# Sensitivity of a counterflow leak detector

Dear colleague,

Your detector admits the tracer at the foreline of its turbopump, and the spectrometer sits at the turbopump's inlet. The tracer reaches the spectrometer against the pumping direction. In the steady state its partial pressure there is

$$p=\frac{Q}{S_f K},\qquad \ln K = G\sqrt{m}. \tag{1}$$

Here $m$ is the mass of a tracer molecule, and $G$ is the same for all gases at fixed rotor speed and temperature. I derive both parts of (1) twice: first from flux balances and a drag channel, then from the history of one molecule among blade rows.

## Conventions

- $Q$ is the tracer throughput that enters the foreline, in pressure times volume per time. At temperature $T$ it corresponds to $Q/k_BT$ molecules per second.
- $S_f$ is the volume of foreline gas from which the scroll pump removes tracer per unit time. It is taken at the foreline port, so it includes the effect of the connecting tube.
- $K$ is the tracer's zero-flow compression: foreline partial pressure divided by spectrometer partial pressure when no net tracer flows through the rotor.
- All gas and all walls are at $T$, the gas is ideal, and $p$ and $p_f$ denote tracer partial pressures at the spectrometer and in the foreline.
- $u$ is the rotor speed, $\bar v=\sqrt{8k_BT/\pi m}$ the mean molecular speed, and $s=u/\sqrt{2k_BT/m}$ the speed ratio.

## First derivation: flux balances and a drag channel

**The channel.** Let the rotor stage be a long straight channel of length $L$ and constant cross-section $A$. One wall moves at speed $u$ along $+x$, from the spectrometer at $x=0$ to the foreline at $x=L$. The other walls are at rest. Molecules fly freely from wall to wall, and each wall re-emits them diffusely, with the cosine law and at temperature $T$ in its own frame.

**Diffusion.** Take the moving wall at rest first. Let $\alpha$ be the angle between a flight and the channel axis, and $\varphi$ the angle between the wall normal and the flight's projection on the cross-section. The cosine law gives the density

$$\frac{1}{\pi}\sin^2\!\alpha\,\cos\varphi\; d\alpha\, d\varphi ,\qquad 0<\alpha<\pi,\quad -\tfrac{\pi}{2}<\varphi<\tfrac{\pi}{2}.$$

If the projected flight has chord $c$, the molecule advances by $\Delta x=c\cot\alpha$ and covers the path $c/\sin\alpha$. The chord depends on the starting point and on $\varphi$, but not on $\alpha$. Two averages over $\alpha$ are therefore enough:

$$\langle\cot^2\!\alpha\rangle=\frac{\int_0^\pi\cos^2\!\alpha\,d\alpha}{\int_0^\pi\sin^2\!\alpha\,d\alpha}=1,\qquad
\Big\langle\frac{1}{\sin\alpha}\Big\rangle=\frac{\int_0^\pi\sin\alpha\,d\alpha}{\int_0^\pi\sin^2\!\alpha\,d\alpha}=\frac{4}{\pi}.$$

The speeds of emitted molecules have a density proportional to $v^3e^{-mv^2/2k_BT}$, which gives $\langle 1/v\rangle=1/\bar v$. Hence

$$\langle\Delta x^2\rangle=\langle c^2\rangle,\qquad \langle\Delta t\rangle=\frac{4\langle c\rangle}{\pi\bar v}.$$

Each emission is symmetric in $x$, so successive advances are uncorrelated. Their random walk has the diffusion coefficient

$$D=\frac{\langle\Delta x^2\rangle}{2\langle\Delta t\rangle}=\bar v\,\Lambda,\qquad \Lambda=\frac{\pi\langle c^2\rangle}{8\langle c\rangle}. \tag{2}$$

The length $\Lambda$ belongs to the cross-section and contains no molecular mass.

**Drift.** Now let the wall move. A molecule that leaves it carries the extra axial velocity $u$ until its next wall contact. The motion within the cross-section is unchanged. If $b$ is the fraction of time spent on flights that start at the moving wall, the mean drift velocity is $bu$. This fraction is also free of mass, because a change of mass stretches all flight times by the same factor.

**Compression.** To first order in $u/\bar v$, the number of molecules that pass a cross-section per unit time is

$$\dot N=A\left(bu\,n-D\frac{dn}{dx}\right).$$

In the steady state $\dot N$ does not depend on $x$. With end densities $n_0$ and $n_L$, the solution is

$$n(x)=\frac{K n_0-n_L+(n_L-n_0)\,e^{bux/D}}{K-1},\qquad K=e^{buL/D},$$

and insertion gives

$$\dot N=A\,bu\,\frac{K n_0-n_L}{K-1}. \tag{3}$$

The flow vanishes when $n_L/n_0=K$, so this $K$ is the zero-flow compression. With (2),

$$\ln K=\frac{bL}{\Lambda}\,\frac{u}{\bar v}=\frac{bL}{\Lambda}\,u\sqrt{\frac{\pi m}{8k_BT}}. \tag{4}$$

This is the mass law in (1), with an explicit $G$.

**The two volumes.** Multiply (3) by $k_BT$ and write $S_t=A\,bu\,K/(K-1)$. The tracer throughput from spectrometer to foreline becomes $S_t(p-p_f/K)$. I add a constant source $q$ of tracer inside the spectrometer, for instance gas released by its walls, to see what it does. In the steady state the tracer balances of the spectrometer and the foreline are

$$0=q-S_t\left(p-\frac{p_f}{K}\right),\qquad
0=Q-S_fp_f+S_t\left(p-\frac{p_f}{K}\right).$$

The sum of the two equations gives $p_f=(Q+q)/S_f$. The first equation then gives

$$p=\frac{Q+q}{S_fK}+\frac{q}{S_t}. \tag{5}$$

For $q=0$ this is (1). For constant $q$ the reading has an offset, while the slope $dp/dQ=1/(S_fK)$ is unchanged. The slope is the sensitivity, and the turbopump's own speed $S_t$ does not enter it.

## Second derivation: one molecule among blade rows

**The chain.** Now let the rotor consist of $N$ blade rows separated by gaps. Number the volumes from 0, the spectrometer, to $N$, the foreline, and call their sizes $V_i$. Row $i$ lies between volumes $i-1$ and $i$. Static walls bring the gas in each gap back to an isotropic Maxwell distribution at $T$ before it meets the next row. A molecule then crosses row $i$ towards the foreline at the rate $a_i/V_{i-1}$ and back at the rate $b_i/V_i$. From volume $N$ the scroll pump removes it at the rate $S_f/V_N$.

**Counting crossings.** Follow one tracer molecule from its entry into the foreline to its removal. Let $\tau_i$ be the mean total time it spends in volume $i$, summed over all visits. It starts in volume $N$ and is removed from volume $N$. It therefore crosses each row equally often in both directions, whatever path it takes. The mean numbers of crossings agree as well:

$$\frac{a_i\tau_{i-1}}{V_{i-1}}=\frac{b_i\tau_i}{V_i}.$$

It is removed once, which requires $S_f\tau_N/V_N=1$. Repeated use of the crossing relation from row $N$ down to row 1 gives

$$\frac{\tau_0}{V_0}=\frac{1}{S_f}\prod_{i=1}^{N}\frac{b_i}{a_i}. \tag{6}$$

**From one molecule to the pressure.** Molecules arrive at the mean rate $Q/k_BT$ and move independently. Long after the start, the mean number in the spectrometer is the arrival rate times the probability of being there at age $t$, integrated over all ages. That integral is $\tau_0$. Thus

$$p=\frac{k_BT}{V_0}\,\frac{Q}{k_BT}\,\tau_0=\frac{Q}{S_f}\prod_{i=1}^{N}\frac{b_i}{a_i}.$$

At zero net flow the densities on the two sides of each row satisfy $a_in_{i-1}=b_in_i$. The product of all $a_i/b_i$ is therefore $n_N/n_0=K$, and $p=Q/(S_fK)$ follows. No flux equation for the rotor was solved, and all the volumes have dropped out.

**The mass law from a half-turn.** Unroll each row into a straight cascade of flat, equally spaced blades, and view it from the blades' frame. The gas on both sides then has a wind of speed $u$ against the direction of rotation. Molecules fly straight between surfaces and are re-emitted diffusely at $T$. Measure all velocities in units of $\sqrt{2k_BT/m}$. The mass then enters the probability of crossing through $s$ alone. The flux that reaches a row from either side is the density times $\bar v/4$ per area, with or without the tangential wind, so $a_i/b_i$ is a function of $s$ and of the blade geometry.

Now turn the cascade by half a revolution about an axis along the blade span. The blades fall onto themselves, the two sides change places, and the wind reverses. Hence

$$a_i(s)=b_i(-s),\qquad \ln\frac{a_i(s)}{b_i(s)}=-\ln\frac{a_i(-s)}{b_i(-s)}.$$

The logarithm is odd in $s$. The Maxwell distribution makes it smooth, so its expansion starts as

$$\ln\frac{a_i}{b_i}=\kappa_i s+O(s^3).$$

The coefficient $\kappa_i$ is geometric. I take it as nonzero and choose the sense of rotation that makes it positive. If rows have different radii, $u$ is the rim speed and $\kappa_i$ includes the ratio of local speed to rim speed. To leading order,

$$\ln K=s\sum_{i=1}^{N}\kappa_i=u\sqrt{\frac{m}{2k_BT}}\;\sum_{i=1}^{N}\kappa_i ,$$

which is again $G\sqrt m$.

**A check on the sense of pumping.** Flights that touch no blade can be integrated directly. Let the cascade be as thick as its pitch, and let the blades shift by $g_0$ thicknesses per thickness along the direction of rotation, counted from the spectrometer side. For a flight with axial speed $y$ and tangential speed $gy$, in scaled units, the chance of a clear passage is $1-|g-g_0|$ as long as this is positive. The direct probability from the spectrometer side is

$$W(g_0,s)=\int_{g_0-1}^{g_0+1}\!dg\,\big(1-|g-g_0|\big)\int_0^\infty\!dy\,\frac{2y^2}{\sqrt\pi}\,e^{-y^2-(gy+s)^2}.$$

From the foreline side the blades have the opposite slope, so the probability is $W(-g_0,s)$. The substitution $g\to-g$ turns it into $W(g_0,-s)$, which is the half-turn rule. For $g_0=-1$ and $s=$ 0.355, the two probabilities are 0.293 from the spectrometer side and 0.117 from the foreline side. These flights favour transport towards the foreline, as a pump must.

## What (1) says about helium and air

Let nitrogen stand for air. Two gases $A$ and $B$ in the same rotor obey

$$\ln K_B=\sqrt{\frac{m_B}{m_A}}\,\ln K_A .$$

If their foreline partial pressures are equal, their partial pressures at the spectrometer stand in the ratio

$$\frac{p_A}{p_B}=\frac{K_B}{K_A}=\exp\!\big[G(\sqrt{m_B}-\sqrt{m_A})\big].$$

The lighter gas is favoured exponentially in the difference of the square roots of the masses. For unequal foreline pressures this factor multiplies their ratio.

Take a model detector at 300 K with an assumed rotor speed of 150 m/s, an assumed scroll-pump speed of 0.002 m³/s for helium, and an assumed helium compression of 300. The foreline also holds an assumed nitrogen partial pressure of 1 Pa, with no net nitrogen flow through the rotor. A leak supplies 10⁻⁹ Pa m³/s of helium.

| Quantity | Helium | Nitrogen |
|---|---|---|
| Speed ratio $s$ | 0.134 | 0.355 |
| Compression $K$ | 300 | 3.58 × 10⁶ |
| Foreline partial pressure (Pa) | 5.00 × 10⁻⁷ | 1 |
| Spectrometer partial pressure (Pa) | 1.67 × 10⁻⁹ | 2.80 × 10⁻⁷ |

The nitrogen compression follows from the helium value by the leading-order mass law. The ratio of helium to nitrogen rises from 5.00 × 10⁻⁷ in the foreline to 0.00596 at the spectrometer, by the factor $K_{\mathrm{N_2}}/K_{\mathrm{He}}=$ 1.19 × 10⁴.

The sensitivity $1/(S_fK)$ is 1.67 s/m³, that is, pascals at the spectrometer per Pa m³/s of leak. If the smallest change of helium partial pressure that the spectrometer resolves is an assumed 10⁻¹¹ Pa, the smallest leak is

$$Q_{\min}=S_fK\,p_{\min},$$

here 6.00 × 10⁻¹² Pa m³/s.

Equation (1) also tells you what the rotor speed does. In both derivations $\ln K$ is proportional to $u$. If you run the rotor at a fraction $f$ of its speed and leave the foreline pressures unchanged, each partial pressure at the spectrometer grows by $K^{1-f}$, with $K$ taken at full speed. For $f=$ 0.8 helium grows by a factor of 3.13 and nitrogen by a factor of 20.4. You gain sensitivity and lose discrimination against air.

As the rotor slows, both partial pressures at the spectrometer rise, but that of nitrogen rises more steeply, so the gap between the two lines widens. The lines show the leading-order law for the model detector at 300 K, with a full speed of 150 m/s and a helium compression of 300 at that speed. The foreline partial pressures are held at 5.00 × 10⁻⁷ Pa for helium and 1 Pa for nitrogen.

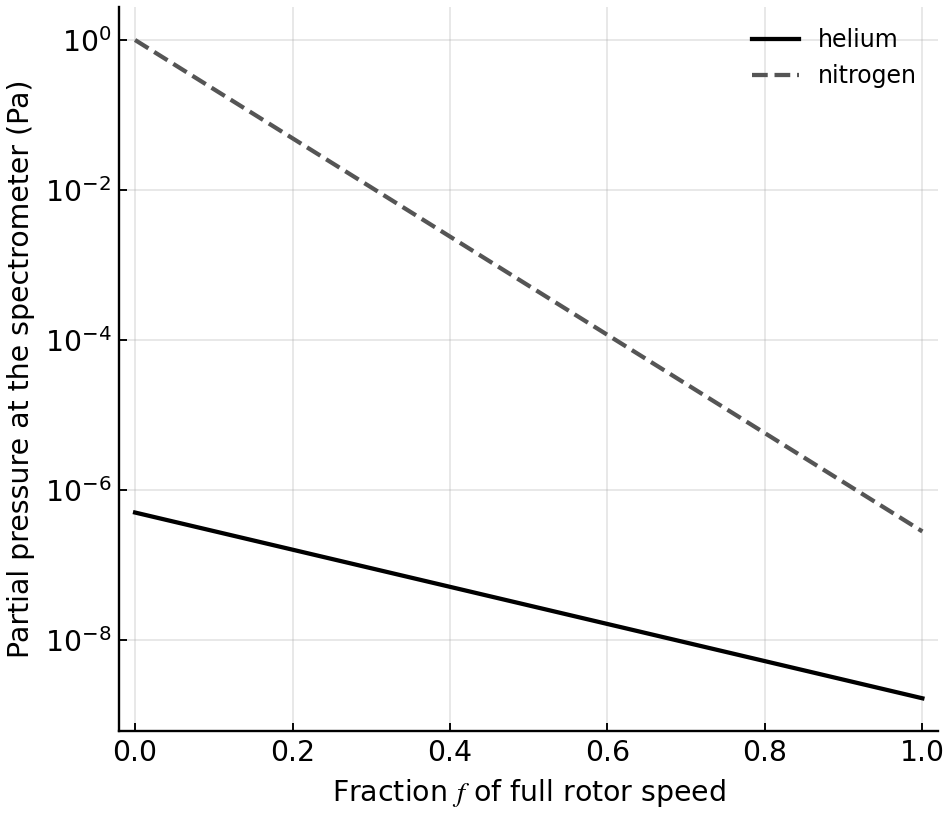

## What each route assumes

**Both routes** assume a steady state, one temperature, free-molecular flight inside the rotor, diffuse re-emission, and an $S_f$ that does not depend on the tracer pressure. Tracer molecules do not influence one another. All tracer that enters the foreline leaves through the scroll pump. The mass law is of leading order in the ratio of rotor speed to molecular speed.

**The first route** adds a long channel of constant cross-section and a density that changes little over the length $\Lambda$. From the zero-flow profile, the relative change over $\Lambda$ is $bu/\bar v$ to first order, so at zero flow a small $u/\bar v$ ensures this condition. If the moving wall faces an equal wall at rest, symmetry gives both the same share of the time, and $b$ is at most 1/2. In the model detector $bu/\bar v$ is then at most 0.158 for nitrogen and 0.0595 for helium. In return, this route gives the effect of a constant internal source.

**The second route** needs no long channel and no small density step from one gap to the next. It adds well-mixed gaps, in which a molecule's chance of crossing a row does not depend on its past, and a constant mean arrival rate. The derivation given here for its mass law uses flat, equally spaced blades for the half-turn. The step to $p=Q/(S_fK)$ does not use that symmetry, so it also holds for other blade shapes, with $K$ measured instead of calculated.

If your turbopump has blade rows followed by a drag channel, the two models join. At zero flow the outlet density of the rows is the inlet density of the channel, so the compressions multiply and their logarithms add. Each logarithm is proportional to $\sqrt m$, hence so is the sum, and (1) holds for the whole rotor under the combined premises.